A transistor's gate-referred voltage noise is modelled as an ideal $1/f$ part with spectral density $K/f$ plus white thermal noise with density $S_w$, where $f$ is frequency and $K$ and $S_w$ are constants. The figure shows the mean square voltage collected from one cycle per year up to a movable upper edge.

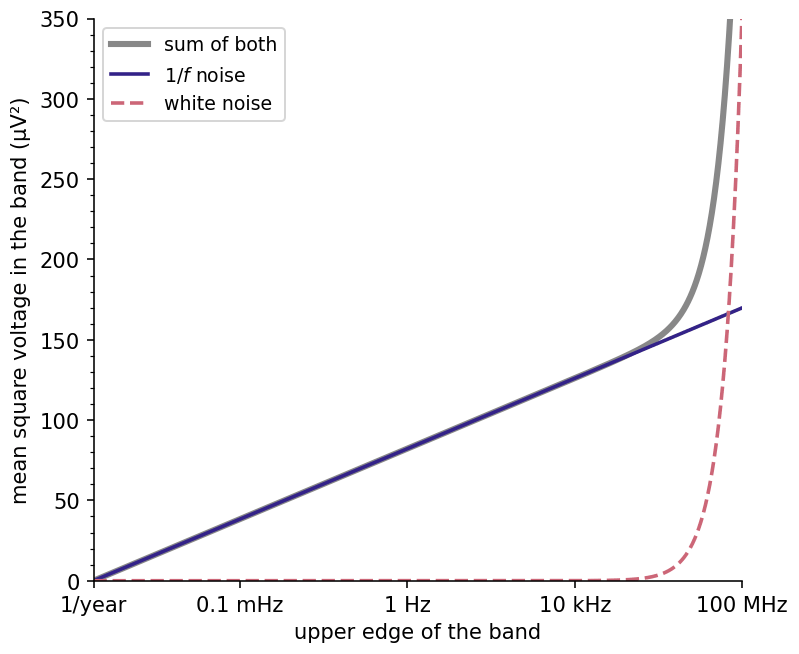

**Exercise**

(a) At what frequency $f_c$ are the two spectral densities equal?

(b) A new measurement of the same device starts at 1 Hz instead of one cycle per year. At what upper edge do the two parts contribute equal mean square voltages? How far has this balance point moved from the one drawn?

**Solution**

(a) The curves are integrals, so the densities must be recovered from their growth. Integrating $K/f$ gives $K\ln(f/f_1)$ for a lower edge $f_1$, which is the straight blue line. Between 1 Hz and 10 kHz it climbs from about 82 to 126 µV², or 11 µV² per decade. Hence

$$K=\frac{11}{\ln 10}\approx4.8\ \mu\mathrm V^2 .$$

The dashed curve is $S_wf$, with the tiny lower edge neglected. It leaves the top of the frame, at 350 µV², almost exactly at 100 MHz, so $S_w\approx3.5\times10^{-6}$ µV²/Hz. Equal densities require $K/f_c=S_w$:

$$f_c=\frac{K}{S_w}\approx1.4\ \mathrm{MHz}.$$

At this frequency the dashed curve has hardly left the axis. Each new hertz now adds as much white noise as $1/f$ noise, but the blue line also carries the power of all the decades below.

(b) Equal contributions require $K\ln(f/f_1)=S_wf$, neglecting $f_1$ beside $f$ in the white part, or

$$\frac{f}{f_c}=\ln\frac{f}{f_1}.$$

The balance point, in units of $f_c$, is the natural logarithm of the band's frequency ratio. For $f_1=1$ Hz, start with 20 MHz on the right: the logarithm is 16.8, giving $f\approx24$ MHz. Another step leaves this unchanged at reading precision.

Compare this with the blue–dashed crossing in the figure. Removing 7.5 decades from the bottom of the band has lowered the balance point only by a factor of about two.